\section*{Conventions, premises and claim}

Hartree atomic units are used unless a unit is written. A molecule with fixed nuclei of total charge $Z$ has $N=2M$ electrons, $M\ge 2$. They occupy in pairs the $M$ lowest real, orthonormal solutions of
\begin{equation}\label{ks}
\hat h_s\varphi_i=\varepsilon_i\varphi_i,\qquad
\hat h_s=-\tfrac12\nabla^2+v_{\rm ext}+v_J+v_x .
\end{equation}
Here $v_{\rm ext}$ is the nuclear attraction and $v_J$ is the Hartree potential of the density $n=2\sum_i\varphi_i^2$; both vanish at infinity. The exchange potential $v_x$ is local, and correlation is omitted. The origin lies in the molecule, and sums over $i$ and $j$ run over occupied orbitals. The index $H=M$ marks the highest occupied orbital (HOMO). For CO, $Z=N=14$ and $M=7$, and we take $H$ to be a $\sigma$ level, labelled $5\sigma$.

The exchange operator includes its minus sign:
\begin{equation}\label{K}
(\hat Kf)(\mathbf r)=-\sum_j\varphi_j(\mathbf r)\int\frac{\varphi_j(\mathbf r')f(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r' .
\end{equation}
The electronic energy of the determinant is
\begin{equation}\label{E}
E=2\sum_i\langle i|-\tfrac12\nabla^2+v_{\rm ext}|i\rangle+\tfrac12\int n\,v_J\,d^3r+\sum_i\langle i|\hat K|i\rangle .
\end{equation}
For the HOMO define
\begin{equation}\label{defs}
u_H=\frac{\hat K\varphi_H}{\varphi_H},\qquad
\bar u_H=\langle H|\hat K|H\rangle,\qquad
\bar v_H=\langle H|v_x|H\rangle,\qquad
C=\bar v_H-\bar u_H .
\end{equation}
The notation $f\lesssim e^{-\kappa r}$ means $|f|\le A\,r^pe^{-\kappa r}$ at large $r$, with some constants $A$ and $p$. Both derivations use three premises.

\textbf{(P1)} $v_x$ is the optimised effective potential (OEP): $E$ is stationary when the orbitals respond to any bounded local change $\delta v$ of the potential in \eqref{ks}.

\textbf{(P2)} $v_x$ is bounded and tends to one constant $v_\infty$ in all directions. The HOMO is non-degenerate, and $\varepsilon_{H-1}<\varepsilon_H<v_\infty$. Hence
\begin{equation}\label{kappa}
\kappa_i=\sqrt{2(v_\infty-\varepsilon_i)},\qquad \Delta=\kappa_{H-1}-\kappa_H>0 .
\end{equation}

\textbf{(P3)} Each $\varphi_i$ is bounded, and $\varphi_i$ and its first two derivatives are $\lesssim e^{-\kappa_ir}$. Outside some sphere $\varphi_H$ has no zero, and $1/\varphi_H\lesssim e^{\kappa_Hr}$. Thus $\varphi_i/\varphi_H\lesssim e^{-\Delta r}$ for $i<H$, which is the sense in which the HOMO dominates the density.

\textbf{Claim.} At large $r$,
\begin{equation}\label{claim}
v_x-u_H\to C,\qquad v_x=C-\frac1r+O(r^{-2}),
\end{equation}
and therefore
\begin{equation}\label{homo}
v_\infty=0\quad\Longleftrightarrow\quad\langle H|v_x|H\rangle=\langle H|\hat K|H\rangle .
\end{equation}

\subsection*{Three elementary relations}

Varying \eqref{E} gives $\delta E=4\sum_i\langle\delta\varphi_i|\hat F|\varphi_i\rangle$, with the Fock operator
\begin{equation}\label{F}
\hat F=-\tfrac12\nabla^2+v_{\rm ext}+v_J+\hat K=\hat h_s+\hat W,\qquad \hat W=\hat K-v_x .
\end{equation}
Normalisation requires $\langle\delta\varphi_i|\varphi_i\rangle=0$, so the part $\hat h_s$ drops out:
\begin{equation}\label{dE}
\delta E=4\sum_i\langle\delta\varphi_i|\hat W|\varphi_i\rangle .
\end{equation}
First-order perturbation theory gives
\begin{equation}\label{G}
\delta\varphi_i=-\hat G_i\,\delta v\,\varphi_i,\qquad
\hat G_i=\sum_{k:\ \varepsilon_k\ne\varepsilon_i}\frac{|k\rangle\langle k|}{\varepsilon_k-\varepsilon_i},
\end{equation}
where $k$ runs over occupied and empty states, the continuum included. Mixing within a degenerate occupied shell, such as a $\pi$ pair, is a rotation among occupied orbitals. It leaves $E$ unchanged and is omitted.

Finally, the product rule and \eqref{ks} give, for a smooth function $f$ and wherever $\varphi_H\ne0$,
\begin{equation}\label{prod}
(\hat h_s-\varepsilon_H)(f\varphi_H)
=-\frac{\nabla\cdot(\varphi_H^2\nabla f)}{2\varphi_H}
=-\varphi_H\Big(\tfrac12\nabla^2f+\frac{\nabla\varphi_H}{\varphi_H}\cdot\nabla f\Big).
\end{equation}

\section*{Derivation A: asymptotic solution of the OEP equation}

The method is to turn (P1) into an equation that holds at each point and to solve it for $v_x$ at large $r$.

\textbf{Step A1: the OEP equation.} Define the orbital shifts $\psi_i=\hat G_i\hat W\varphi_i$. Insert \eqref{G} into \eqref{dE} and use the symmetry of $\hat G_i$:
\begin{equation}
\delta E=-4\int\delta v\sum_i\varphi_i\psi_i\,d^3r .
\end{equation}
Since $\delta v$ is arbitrary, (P1) requires
\begin{equation}\label{oep}
\sum_i\varphi_i(\mathbf r)\,\psi_i(\mathbf r)=0 .
\end{equation}

\textbf{Step A2: the equation for the HOMO shift.} The HOMO is non-degenerate, so $(\hat h_s-\varepsilon_H)\hat G_H=1-|H\rangle\langle H|$. By \eqref{defs}, $\hat W\varphi_H=(u_H-v_x)\varphi_H$ and $\langle H|\hat W|H\rangle=-C$. Therefore
\begin{equation}\label{shift}
(\hat h_s-\varepsilon_H)\psi_H=(u_H-v_x+C)\,\varphi_H .
\end{equation}
The constant $C$ comes from the projector that removes the component along $\varphi_H$. Outside the sphere of (P3) write $\psi_H=w\varphi_H$. Comparing \eqref{shift} with \eqref{prod} gives
\begin{equation}\label{vw}
v_x=u_H+C+\tfrac12\nabla^2w+\frac{\nabla\varphi_H}{\varphi_H}\cdot\nabla w .
\end{equation}

\textbf{Step A3: the size of $w$.} The OEP equation \eqref{oep} expresses $w$ through the lower orbitals:
\begin{equation}\label{w}
w=-\frac{1}{\varphi_H^2}\sum_{i<H}\varphi_i\psi_i .
\end{equation}
The shift $\psi_i$ has the source $\hat W\varphi_i$. Through the term $j=H$ of \eqref{K} this source contains $\varphi_H(\mathbf r)$, so the bound that (P3) gives for it is $e^{-\kappa_Hr}$. We assume the same bound for the shifts.

\textbf{(A)} For $i<H$, $\psi_i$ and its first two derivatives are $\lesssim e^{-\kappa_Hr}$.

Each term of \eqref{w} is then $\lesssim e^{2\kappa_Hr}e^{-\kappa_ir}e^{-\kappa_Hr}\le e^{-\Delta r}$. The same bound holds for $\nabla w$ and $\nabla^2w$, because by (P3) and (A) differentiating a factor does not change its exponential bound. The ratio $\nabla\varphi_H/\varphi_H$ grows at most like a power of $r$. Equation \eqref{vw} therefore gives
\begin{equation}\label{A1}
v_x-u_H-C\lesssim e^{-\Delta r}.
\end{equation}

\textbf{Step A4: the tail of $u_H$.} Separate the term $j=H$ in \eqref{K}:
\begin{equation}\label{uH}
u_H=-U-\sum_{j<H}\frac{\varphi_j}{\varphi_H}\int\frac{\varphi_j(\mathbf r')\varphi_H(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',
\qquad
U(\mathbf r)=\int\frac{\varphi_H^2(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r' .
\end{equation}
The integrals are bounded, so the sum over $j<H$ is $\lesssim e^{-\Delta r}$. The function $U$ is the Coulomb potential of a unit charge with an exponentially decaying density. Its multipole expansion is
\begin{equation}\label{multi}
U=\frac1r+\frac{\mathbf d\cdot\hat{\mathbf r}}{r^2}+O(r^{-3}),\qquad
\mathbf d=\int\mathbf r\,\varphi_H^2\,d^3r ,
\end{equation}
where $\hat{\mathbf r}=\mathbf r/r$. With \eqref{A1},
\begin{equation}\label{A2}
v_x=C-\frac1r-\frac{\mathbf d\cdot\hat{\mathbf r}}{r^2}+O(r^{-3}).
\end{equation}
Equations \eqref{A1} and \eqref{A2} prove \eqref{claim}. The limit $r\to\infty$ gives $v_\infty=C=\bar v_H-\bar u_H$, which proves \eqref{homo}.

\section*{Derivation B: energy of a charge transfer into the tail}

The method is to construct one variation that moves a small charge from the HOMO to a distant place, and to set its first-order energy to zero. No result of derivation A is used.

\textbf{Step B1: the trial variation.} Let $\rho_{\mathbf R}\ge0$ be a smooth distribution of unit charge and fixed shape. It is spherically symmetric about a point $\mathbf R$ and vanishes outside a ball of radius $a$ about that point. Take $R>2a$, and so large that the ball lies outside the sphere of (P3). Write $\langle f\rangle_{\mathbf R}=\int\rho_{\mathbf R}f\,d^3r$. Set $g=\rho_{\mathbf R}/\varphi_H^2$ in the ball and $g=0$ elsewhere, and consider
\begin{equation}\label{trial}
\delta\varphi_H=\tfrac q2\,(g-1)\,\varphi_H,\qquad
\delta(\varphi_H^2)=q\,(\rho_{\mathbf R}-\varphi_H^2).
\end{equation}
To first order in $q$, at fixed $\mathbf R$, this takes $q$ electrons of each spin from the HOMO distribution and puts them in the ball. It conserves the norm, since $\rho_{\mathbf R}$ and $\varphi_H^2$ both integrate to one.

\textbf{Step B2: a local potential produces it.} Premise (P1) applies to variations generated by a local potential, so we must exhibit one. Choose
\begin{equation}\label{dv}
\delta v=\frac q4\,\frac{\nabla\cdot(\varphi_H^2\nabla g)}{\varphi_H^2},
\end{equation}
which is bounded and vanishes outside the ball. By the divergence theorem, $\delta\varepsilon_H=\int\varphi_H^2\,\delta v\,d^3r=0$. Equation \eqref{prod} with $f=q(g-1)/2$ gives
\begin{equation}
(\hat h_s-\varepsilon_H)\,\delta\varphi_H=-\delta v\,\varphi_H .
\end{equation}
This is the first-order Schr\"odinger equation for $\delta\varepsilon_H=0$. For a non-degenerate level its solution orthogonal to $\varphi_H$ is unique, so \eqref{trial} is the response to \eqref{dv}. By (P3), $\delta v/q\lesssim e^{2\kappa_HR}$.

\textbf{Step B3: the energy contributed by the HOMO.} Insert \eqref{trial} into the term $i=H$ of \eqref{dE}:
\begin{equation}\label{dEH}
\delta E_H=2q\int(\rho_{\mathbf R}-\varphi_H^2)(u_H-v_x)\,d^3r
=2q\,\big[\langle u_H-v_x\rangle_{\mathbf R}+C\big].
\end{equation}
The first term in the bracket belongs to the charge that arrives in the ball. The constant $C$ belongs to the charge that leaves the HOMO.

\textbf{Step B4: the energy contributed by the lower orbitals.} These orbitals also respond to \eqref{dv}. By \eqref{dE} and \eqref{G} they contribute
\begin{equation}\label{dEi}
\delta E_i=-4\iint\delta v(\mathbf r)\,\varphi_i(\mathbf r)\,G_i(\mathbf r,\mathbf r')\,(\hat W\varphi_i)(\mathbf r')\,d^3r\,d^3r' .
\end{equation}
We assume that a disturbance at the energy $\varepsilon_i$ decays with the constant $\kappa_i$.

\textbf{(B)} For $i<H$ there are constants $A$ and $p$ such that
\begin{equation}
|G_i(\mathbf r,\mathbf r')|\le A\,(1+r)^p(1+r')^p\,\frac{e^{-\kappa_i|\mathbf r-\mathbf r'|}}{|\mathbf r-\mathbf r'|}.
\end{equation}

From \eqref{K}, (P2) and (P3), $\hat W\varphi_i$ is bounded and $\lesssim e^{-\kappa_Hr'}$. The triangle inequality gives
\begin{equation}
\kappa_i|\mathbf r-\mathbf r'|+\kappa_Hr'\ge\kappa_Hr+\Delta\,|\mathbf r-\mathbf r'| ,
\end{equation}
so the integral over $\mathbf r'$ in \eqref{dEi} converges and is $\lesssim e^{-\kappa_Hr}$. The remaining integral extends over the ball, where $\varphi_i\lesssim e^{-\kappa_iR}$. Hence
\begin{equation}
\delta E_i/q\lesssim e^{2\kappa_HR}\,e^{-\kappa_iR}\,e^{-\kappa_HR}\le e^{-\Delta R}.
\end{equation}
Stationarity requires $\delta E_H+\sum_{i<H}\delta E_i=0$. With \eqref{dEH} this becomes
\begin{equation}\label{B1}
\langle v_x\rangle_{\mathbf R}-\langle u_H\rangle_{\mathbf R}-C\lesssim e^{-\Delta R}.
\end{equation}

\textbf{Step B5: electrostatics of the transferred charge.} By \eqref{K}, $\langle u_H\rangle_{\mathbf R}$ is minus a sum of Coulomb energies:
\begin{equation}
\langle u_H\rangle_{\mathbf R}=-\sum_j\iint
\frac{\rho_{\mathbf R}(\mathbf r)\,\varphi_j(\mathbf r)}{\varphi_H(\mathbf r)}\,
\frac{\varphi_j(\mathbf r')\varphi_H(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\end{equation}
For $j<H$ the first charge distribution is $\lesssim e^{-\Delta R}$. For $j=H$ the double integral is the interaction of the two unit charges $\rho_{\mathbf R}$ and $\varphi_H^2$. By Newton's shell theorem the potential of $\rho_{\mathbf R}$ outside its ball is $1/|\mathbf R-\mathbf r'|$, and inside it is bounded. For $r'<R/2$,
\begin{equation}
\left|\frac1{|\mathbf R-\mathbf r'|}-\frac1R\right|\le\frac{r'}{R\,|\mathbf R-\mathbf r'|}\le\frac{2r'}{R^2}.
\end{equation}
The part of $\varphi_H^2$ beyond $R/2$ carries a charge $\lesssim e^{-\kappa_HR}$, and the mean of $r'$ over $\varphi_H^2$ is finite. The interaction is therefore $1/R+O(R^{-2})$, and \eqref{B1} gives
\begin{equation}\label{B2}
\langle v_x\rangle_{\mathbf R}=C-\frac1R+O(R^{-2}).
\end{equation}
Equations \eqref{B1} and \eqref{B2} are \eqref{claim} averaged over the ball. By (P2) the left side of \eqref{B2} tends to $v_\infty$. Thus $v_\infty=C$, which proves \eqref{homo}. If in addition $|\nabla v_x|=O(r^{-2})$, then $v_x(\mathbf R)$ differs from its average over the ball by $O(R^{-2})$, and the expansion of $v_x$ holds at each point.

\section*{Consequences}

\textbf{The additive constant.} Adding a constant to $v_x$ changes neither the orbitals nor $E$, so (P1) leaves it open. It shifts $v_\infty$, $\bar v_H$ and all $\varepsilon_i$ equally and leaves $\bar u_H$ unchanged. Condition \eqref{homo} therefore fixes the zero of the potential at infinity through two expectation values in the HOMO.

\textbf{The Koopmans-like relation.} Remove one electron from $\varphi_H$ and keep all orbitals frozen. The energy loses the one-electron term of that electron, its Coulomb interaction with all other electrons, and its exchange with those of equal spin. In $\langle H|v_J+\hat K|H\rangle$ the Coulomb and exchange interactions of the electron with itself cancel, so this expectation value is the sum of the lost interactions. With \eqref{F},
\begin{equation}
E(N)-E_{\rm fr}(N-1)=\langle H|\hat F|H\rangle=\varepsilon_H-C .
\end{equation}
Since $C=v_\infty$, the frozen-orbital ionisation energy is
\begin{equation}\label{koop}
I_{\rm fr}=E_{\rm fr}(N-1)-E(N)=v_\infty-\varepsilon_H=\tfrac12\kappa_H^2 .
\end{equation}
Under condition \eqref{homo}, $\varepsilon_H=\langle H|\hat F|H\rangle=-I_{\rm fr}$, with $\hat F$ and both energies built from the OEP orbitals.

\textbf{The Rydberg series.} The multipole expansion of the nuclear and electronic charges gives $v_{\rm ext}+v_J=-(Z-N)/r+O(r^{-2})$. With \eqref{claim}, the total potential $v_s=v_{\rm ext}+v_J+v_x$ obeys
\begin{equation}
v_s-v_\infty=-\frac{Z-N+1}{r}+O(r^{-2}).
\end{equation}
For a neutral molecule there are thus constants $b\ge0$ and $r_0$ such that $v_s-v_\infty\le-1/r+b/r^2$ for $r>r_0$. For $L>r_0$ take the normalised trial function
\begin{equation}
\chi_L=\frac{\sin[\pi(r-L)/L]}{r\sqrt{2\pi L}}\quad(L<r<2L),\qquad\chi_L=0\quad\text{elsewhere}.
\end{equation}
Its kinetic energy is $\pi^2/(2L^2)$. In its shell $-1/r\le-1/(2L)$ and $b/r^2\le b/L^2$, so
\begin{equation}
\langle\chi_L|\hat h_s|\chi_L\rangle-v_\infty\le\frac{\pi^2+2b-L}{2L^2}.
\end{equation}
Choose $L_0$ larger than both $r_0$ and $\pi^2+2b$, and put $L=2^kL_0$ with $k=0,1,2,\dots$ The shells do not overlap, so these functions are orthonormal and $\hat h_s$ has no matrix elements between them. Each has an energy below $v_\infty$, where the continuum begins. By the min--max principle $\hat h_s$ has infinitely many bound levels, and they accumulate at $v_\infty$. As $M$ of them are occupied, the rest form an infinite series of empty levels, the Rydberg series.

\section*{A model of the $5\sigma$ level}

The following numbers belong to a model with assumed parameters, not to the real CO molecule. With $v_\infty=0$, assume $\varepsilon_H=-14$~eV and $\varepsilon_{H-1}=-17$~eV. Equation \eqref{koop} gives $I_{\rm fr}=14$~eV. Equation \eqref{kappa} gives $\kappa_H=1.014$ and $\kappa_{H-1}=1.118$ in atomic units, so the exponential in the bound \eqref{A1} has the decay length $1/\Delta=5.12$~\AA.

If the same potential is given with another constant, such that $\bar v_H-\bar u_H=2$~eV, it tends to $2$~eV at infinity. The $5\sigma$ eigenvalue is then $-12$~eV, and $I_{\rm fr}$ is unchanged.

For the moments of the orbital density assume the shape
\begin{equation}
\varphi_H=\sqrt{\frac{\kappa_H^5}{\pi(3+\lambda^2)}}\;r\,(1+\lambda\cos\theta)\,e^{-\kappa_Hr},
\end{equation}
where $\theta$ is measured from the molecular axis and the assumed mixing parameter is $\lambda=0.5$. Since $|\lambda|<1$, this function has no zero at $r>0$. Its square contains Legendre polynomials $P_l(\cos\theta)$ with $l\le2$, so the multipole series of $U$ ends with the quadrupole:
\begin{equation}
U=\frac1r+\frac{d\cos\theta}{r^2}+\frac{Q\,P_2(\cos\theta)}{r^3},
\end{equation}
up to terms $\lesssim e^{-2\kappa_Hr}$. The radial means of $r$ and $r^2$ are $5/(2\kappa_H)$ and $15/(2\kappa_H^2)$. The angular means of $P_1$ and $P_2$ are $2\lambda/(3+\lambda^2)$ and $2\lambda^2/[5(3+\lambda^2)]$. Their products are
\begin{equation}
d=\frac{5\lambda}{\kappa_H(3+\lambda^2)},\qquad
Q=\frac{3\lambda^2}{\kappa_H^2(3+\lambda^2)},
\end{equation}
that is, $d=0.401$~\AA\ and $Q=0.0628$~\AA$^2$. By \eqref{A1} and \eqref{uH}, $-U$ is the power-law part of $v_x$. At $r=20$~\AA\ and $\theta=0$ its monopole, dipole and quadrupole terms are $-720$~meV, $-14.4$~meV and $-0.113$~meV.

The potential $-U$ of the model orbital, with $\varepsilon_H=-14$~eV and $\lambda=0.5$, is plotted against $r$ in both directions along the molecular axis, from the full integral in \eqref{uH} and from its multipole series. The two differ inside the orbital's charge cloud and merge outside it. There the dipole term puts $-U$ below $-1/r$ at $\theta=0$ and above it at $\theta=\pi$, and both directions approach the same tail $-1/r$.

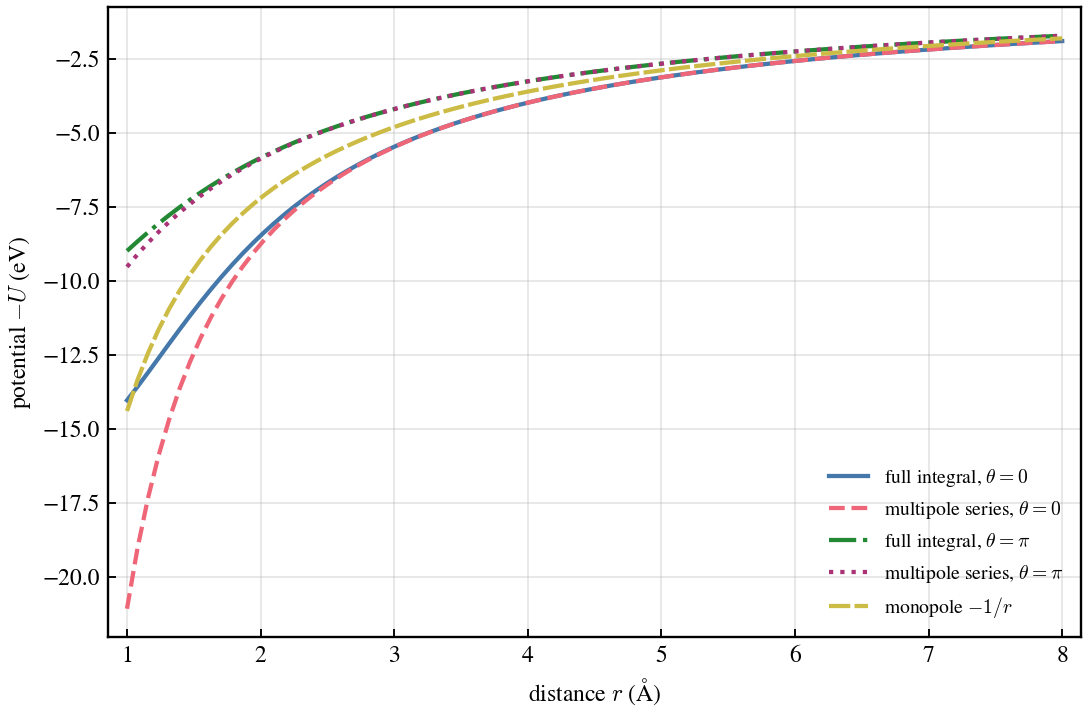

\section*{What each route assumes}

\textbf{Both routes} assume a closed-shell determinant with the energy \eqref{E} and premises (P1) to (P3). The existence of the limit $v_\infty$ is a premise; its value $C$ and the term $-1/r$ are results. The gap $\Delta>0$ makes the contributions of the lower orbitals decay. Both routes divide by $\varphi_H$, so the proofs cover a non-degenerate HOMO with no nodal surface reaching infinity. In both, the coefficient of $-1/r$ is the norm of $\varphi_H$.

\textbf{Route A} uses stationarity under all local variations, in the form of the pointwise equation \eqref{oep}. It adds premise (A), a bound on the lower orbital shifts and their first two derivatives. It yields $v_x$ at each distant point, with the remainder \eqref{A1} and the multipole terms of \eqref{A2}. The constant $C$ enters through the projector in the equation for the HOMO shift.

\textbf{Route B} uses stationarity under the single family \eqref{dv}. It adds premise (B), a bound on the Green functions of the lower levels, and needs no bound on derivatives of the shifts. It yields averages of $v_x$ over distant balls, which suffice for \eqref{homo} and \eqref{koop}. Its pointwise form needs the further premise $|\nabla v_x|=O(r^{-2})$. The constant $C$ enters through conservation of charge in \eqref{trial}.

\textbf{The consequences.} Relation \eqref{koop} refers to frozen orbitals. The proof of the Rydberg series takes $Z=N$ and uses the pointwise tail from either route.